# Response of the relaxed B–F force constant in a model of BF₃

**Question.** Stretch one bond and let the rest of the molecule relax. How do its stiffness and local frequency respond to a change of one mass, of the other coordinates, or of one force constant?

## Premises

- Harmonic motion about a minimum of a mass-independent (Born–Oppenheimer) potential.
- $S=Bu$ is a complete, nonredundant set of internal displacements; $u$ are the Cartesian displacements.
- Potential energy $V=\tfrac12S^TFS$, with $F$ positive definite. Compliance matrix $C=F^{-1}$.
- Kinetic energy $\tfrac12\dot S^TG^{-1}\dot S$, with $G=BM^{-1}B^T$ and $M$ the diagonal mass matrix.
- Normal coordinates: $S=LQ$, $LL^T=G$, $L^TFL=\Lambda=\mathrm{diag}(\lambda_j)$. The roots $\lambda_j=\omega_j^2$ are the eigenvalues of $GF$. Wavenumbers are $\tilde\nu=\omega/2\pi c$.

## Tools

**Relaxed stiffness.** Hold $S_n=\xi$ and minimise $V$. With a Lagrange multiplier $\phi$ and the unit vector $e_n$, $FS=\phi e_n$. So $S=\phi Ce_n$, $\xi=\phi C_{nn}$ and $V=\tfrac12\xi^2/C_{nn}$. The adiabatic constant and the adiabatic local mode $v=S/\xi$ are

$$k_n=\min_{z_n=1}z^TFz=\frac1{C_{nn}},\qquad v=\frac{Ce_n}{C_{nn}}.\tag{1}$$

The trial vector $z=e_n$ gives $k_n\le F_{nn}$.

**Invariance.** Take new coordinates $S'=AS$, with $A$ invertible and $S'_n=S_n$. Then $C'=ACA^T$, and row $n$ of $A$ is $e_n^T$, so $C'_{nn}=C_{nn}$. Nonlinear terms of a coordinate change leave $F$ unaffected, because the gradient vanishes at the minimum. No mass enters (1).

**Local frequency.** Define $\omega_{\rm loc}^2=G_{nn}/C_{nn}$. From $C=L\Lambda^{-1}L^T$,

$$C_{nn}=\sum_j\frac{L_{nj}^2}{\lambda_j},\qquad \frac1{\omega_{\rm loc}^2}=\sum_j\frac{w_j}{\lambda_j},\qquad w_j=\frac{L_{nj}^2}{G_{nn}}.\tag{2}$$

Since $LL^T=G$, the weights sum to 1. Thus $\omega_{\rm loc}^2$ is a weighted harmonic mean of the roots and lies between the lowest and the highest.

**Response rule.** Let $F\to F+\Delta F$, still positive definite. To first order $\Delta C=-C\,\Delta F\,C$, so $\Delta k_n\approx v^T\Delta F\,v$. Using the old $v$ as trial vector in (1) shows that this estimate is also an upper bound for a finite change:

$$\Delta k_n\le v^T\Delta F\,v.\tag{3}$$

## Reference model

Assume a planar equilibrium with three B–F bonds of length $d$ at angles $2\pi/3$. The out-of-plane coordinate is odd under reflection in the plane and decouples.

Let $r_i$ be the stretch of bond $i$, and $s_i$ be $d$ times the increase of the angle opposite that bond. As $s_1+s_2+s_3=0$, take $S=(r_1,r_2,r_3,s_2,s_3)$. Assume

$$V=\frac{f}{2}\sum_ir_i^2+f'\sum_{i<j}r_ir_j+\frac{h}{2}\sum_is_i^2+g\sum_ir_is_i,$$

with assumed constants $f$ = 750 N/m, $f'$ = 70 N/m, $h$ = 50 N/m and $g$ = −40 N/m. All numerical results belong to this model. The masses are 11.009 amu for ¹¹B and 18.998 amu for F; $\mu$ denotes an inverse mass.

**Symmetry coordinates.** Put

$$R_0=\frac{r_1+r_2+r_3}{\sqrt3},\qquad R_x=\frac{2r_1-r_2-r_3}{\sqrt6},\qquad R_y=\frac{r_2-r_3}{\sqrt2},$$

and form $\Theta_x,\Theta_y$ likewise from the $s_i$. Let $\tau_i$ be the displacement of fluorine $i$ relative to boron, in the plane and perpendicular to its bond, positive in the sense $1\to2\to3$. Then $s_1=\tau_3-\tau_2$ and cyclically, which fixes $G$.

The $A_1'$ coordinate $R_0$ has force constant $a=f+2f'$ and root $\lambda_0=\mu_{\rm F}a$. With $b=f-f'$, each $E'$ pair $(R,\Theta)$ has

$$F_E=\begin{pmatrix}b&g\\g&h\end{pmatrix},\qquad G_E=\mu_{\rm F}\begin{pmatrix}1&0\\0&3\end{pmatrix}+\frac32\mu_{\rm B}\begin{pmatrix}1&\sqrt3\\\sqrt3&3\end{pmatrix}.$$

Its roots are $\lambda_\pm=t/2\pm\sqrt{t^2/4-D}$, where $t$ and $D$ are the trace and determinant of $G_EF_E$.

**Bond 1.** Relaxing the angles gives $\Theta=-(g/h)R$ and replaces $b$ by $\beta=b-g^2/h$. Since $r_1=R_0/\sqrt3+\sqrt{2/3}\,R_x$,

$$C_{11}=\frac1{3a}+\frac2{3\beta},\qquad k\equiv k_1=\frac{3a\beta}{2a+\beta}.\tag{4}$$

Likewise $C_{12}=1/3a-1/3\beta$. Per unit stretch of bond 1, the local mode has $r_2=r_3=\rho$, $s_1=\sigma$ and $s_2=s_3=-\sigma/2$, with

$$\rho=\frac{\beta-a}{2a+\beta},\qquad \sigma=-\frac{2}{3}\frac{g}{h}(1-\rho).$$

Here $\rho$ = −0.0997 and $\sigma$ = 0.586: the other bonds shorten and the opposite angle opens. The stiffness is $k$ = 712.6 N/m, below $F_{11}=f$. With $G_{11}=\mu_{\rm B}+\mu_{\rm F}$, $\tilde\nu_{\rm loc}$ = 1317.3 cm⁻¹, inside the range of the normal modes:

| Mode | $\tilde\nu$ (cm⁻¹) | Weight in (2) |
|---|---|---|
| $E'$, lower pair | 476.1 | 0.0018 |
| $A_1'$ | 891.7 | 0.1223 |
| $E'$, upper pair | 1453.9 | 0.8759 |

## Change 1: replace ¹¹B by ¹⁰B

**Predict.** The boron mass drops to 10.013 amu. $F$ is unchanged, so $k$ stays. $G_{11}$ grows, so $\omega_{\rm loc}$ rises, to first order by $\tfrac12\Delta\mu_{\rm B}/G_{11}$ = 3.15 %. The root $\lambda_0$ contains no boron mass and stays. $G_E$ gains a positive semidefinite term, so neither $E'$ root can fall.

**Calculate.** The $E'$ wavenumbers become 478.1 and 1507.0 cm⁻¹. Inserting the new roots and amplitudes in (2) returns $k$ = 712.6 N/m. The local wavenumber becomes 1358.1 cm⁻¹, up by 3.10 %.

## Change 2: replace the angles by F···F distances

Use $(r_1,r_2,r_3,q_2,q_3)$, where $q_i$ is the change of the F···F distance opposite bond $i$. Linearising the law of cosines gives

$$q_2=\tfrac{\sqrt3}2(r_1+r_3)+\tfrac12s_2,\qquad q_3=\tfrac{\sqrt3}2(r_1+r_2)+\tfrac12s_3.$$

**Predict.** By invariance, $k$ and $\omega_{\rm loc}$ stay. But $F_{11}$ now describes a stretch at fixed $r_2,r_3,q_2,q_3$, which forces $s_2=s_3=-\sqrt3\,r_1$ and $s_1=2\sqrt3\,r_1$. So $F_{11}$ rises by $18h+4\sqrt3\,g$ = 622.9 N/m.

**Calculate.** Forming $F'=(A^{-1})^TFA^{-1}$ gives $F'_{11}$ = 1372.9 N/m. Inverting it gives $1/C'_{11}$ = 712.6 N/m. The diagonal force constant of a bond thus depends on its companion coordinates, while its compliance does not.

## Change 3: stiffen one bond

Add $\tfrac12\kappa r_i^2$ to $V$, with $\kappa$ = 100 N/m.

**Predict.** For $i=1$, every trial vector in (1) gains the same amount, so $\Delta k=\kappa$. For $i=2$, the added spring acts through the relaxation $\rho$. Rule (3) gives a rise of at most $\kappa\rho^2$ = 0.993 N/m.

**Calculate.** For $i=1$, $k$ becomes 812.6 N/m and $\tilde\nu_{\rm loc}$ rises by 89.4 cm⁻¹. For $i=2$, the Sherman–Morrison formula gives $\Delta C_{11}=-\kappa C_{12}^2/(1+\kappa C_{22})$. With $C_{22}=1/k$ and $C_{12}=\rho/k$,

$$\Delta k=\frac{\kappa\rho^2}{1+\kappa(1-\rho^2)/k}.$$

This is 0.872 N/m, less than a hundredth of $\kappa$. The local wavenumber rises by 0.81 cm⁻¹.

## Change 4: stiffen the angles

Raise $h$ by 10 N/m.

**Predict.** Bending relieves the stretch less, so $k$ rises. In the local mode $\sum_is_i^2=\tfrac32\sigma^2$, so the rise is at most $\tfrac32\sigma^2\Delta h$ = 5.16 N/m.

**Calculate.** Equation (4) gives $\Delta k$ = 4.29 N/m, and $\tilde\nu_{\rm loc}$ rises by 3.96 cm⁻¹. For $h\to\infty$, $\beta\to b$ and $k\to f-2f'^2/(f+f')$ = 738.0 N/m. This limit is below $f$ because the other two bonds still relax.

## Change 5: raise the stretch–stretch coupling

Raise $f'$ by 20 N/m.

**Predict.** Rule (3) gives $\Delta k\le2\rho(2+\rho)\Delta f'$ = -7.58 N/m. The bound is negative, so $k$ must fall: the neighbours move against bond 1, and stronger coupling makes that motion release more energy.

**Calculate.** In (4), $a$ rises by $2\Delta f'$ and $\beta$ falls by $\Delta f'$. Then $\Delta k$ = -8.36 N/m and $\Delta\tilde\nu_{\rm loc}$ = -7.75 cm⁻¹, although $F_{11}$ has not moved.

## Change 6: reverse the stretch–bend coupling

Replace $g$ by $-g$.

**Predict.** Equation (4) contains $g$ as $g^2$, so $k$ and $\omega_{\rm loc}$ stay, while $\sigma$ changes sign. The product $D=\lambda_+\lambda_-$ stays too. The sum $t$ rises by $\Delta t=6\sqrt3\,\mu_{\rm B}|g|$, since $g$ was negative. Hence the upper root rises and the lower falls by the same factor. Differentiating $\lambda^2-t\lambda+D=0$ gives $\Delta\omega_+/\omega_+\approx\Delta t/[2(\lambda_+-\lambda_-)]$ = 17.0 %.

**Calculate.** The upper $E'$ wavenumber becomes 1676.6 cm⁻¹, up by 15.3 %. The lower becomes 412.9 cm⁻¹. Inverting the new $F$ returns $k$ = 712.6 N/m. A normal frequency can therefore rise at fixed masses with no change in the relaxed stiffness of the bond.

The wavenumbers of the two $E'$ pairs and of the local mode are plotted against $g$ for ¹¹B, with $f$ = 750 N/m, $f'$ = 70 N/m and $h$ = 50 N/m held fixed. The local curve is even in $g$, so it has the same value, 1317.3 cm⁻¹, at the reference and the reversed coupling. The $E'$ curves lack this symmetry, because the sum $t$ of their roots contains a term linear in $g$.

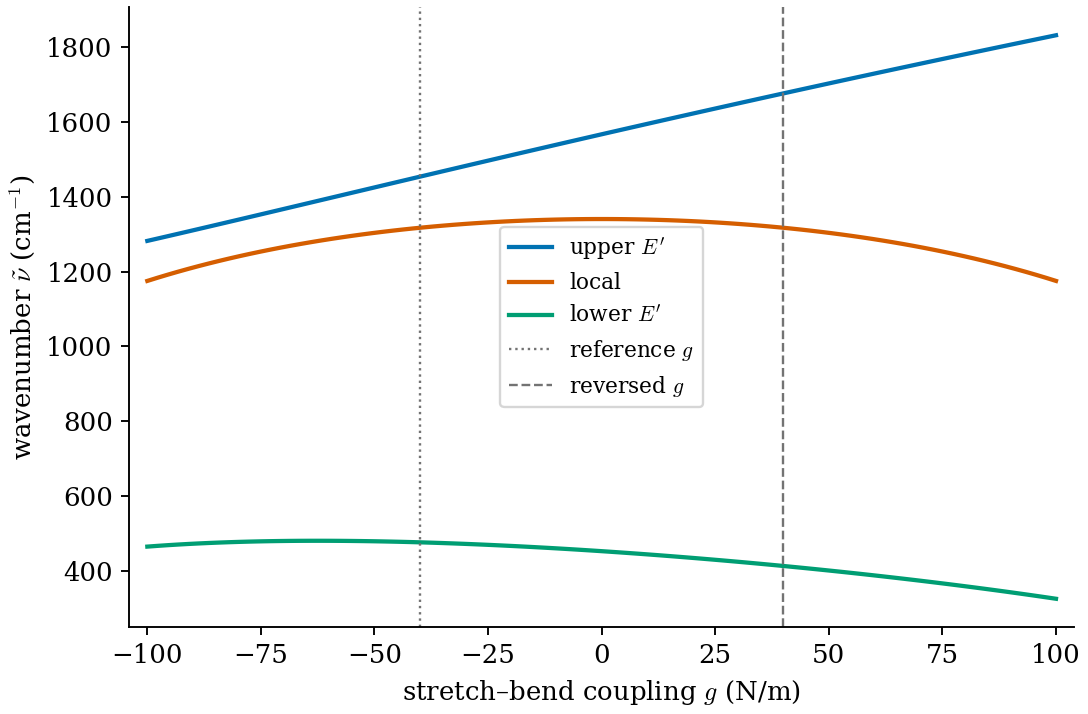

